# Getting the coupling and the bare level from a transmission resonance

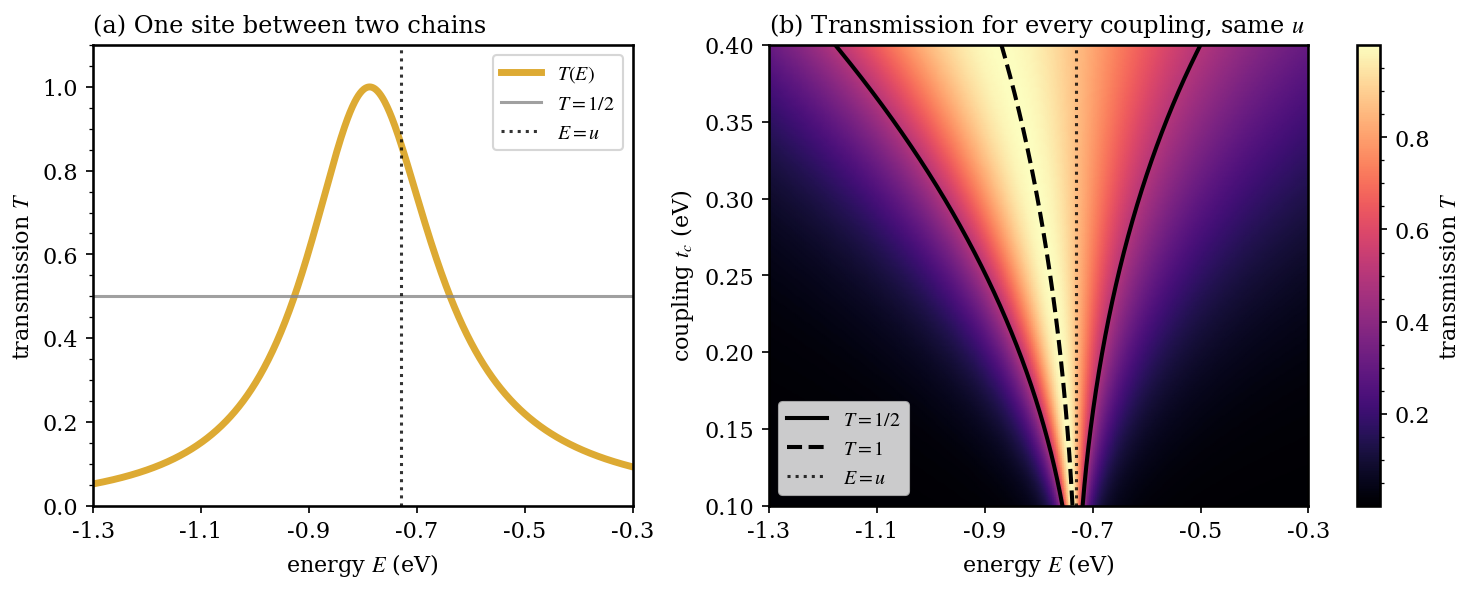

**Question:** I have only the yellow curve in (a). The model is one non-interacting site between two identical semi-infinite chains (chain hopping $t = 1$ eV, chain site energy 0). Can I recover the site–chain coupling $t_c$ and the site energy $u$ without a fit?

**Answer:** Yes, from the peak and the two half-height crossings. The peak reaches $T=1$, which supports using the same $t_c$ on both sides; unequal couplings to these chains would keep it lower.

Define $x = t_c^2/t^2$. The real part of the chains' self-energy is linear in energy $E$, so the peak sits at $E_0 = u/(1-x)$, and $T=1/2$ where

$$(1-x)\,|E-E_0| = x\sqrt{4t^2-E^2}.$$

Add this condition for the two crossings and $E_0$ drops out. The yellow curve cuts the grey line near $-0.93$ and $-0.64$ eV, where the square roots are 1.77 and 1.89 eV:

$$\frac{x}{1-x} = \frac{0.29}{1.77+1.89} = 0.0792,$$

so $x = 0.0734$ and **$t_c \approx 0.27$ eV**. A reading error of 0.01 eV in the width moves $t_c$ by only about 0.005 eV.

Now read the peak energy in (a) and multiply it by $1-x = 0.927$. That is your $u$; the dotted line tells you whether you got it right.

The factor $1-x$ matters for the width too. A Lorentzian with a fixed level shift would equate 0.0792 with $x$ itself and return $t_c = 0.281$ eV. The energy-dependent shift both displaces the resonance and broadens it.

For a graphical check, go to your $t_c$ on the vertical axis of (b). The solid curves there should be as far apart as your two crossings, with the dashed curve at your peak energy. Since (b) is drawn for this $u$ alone, use the equations for a different level.

Timing: the calculation behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
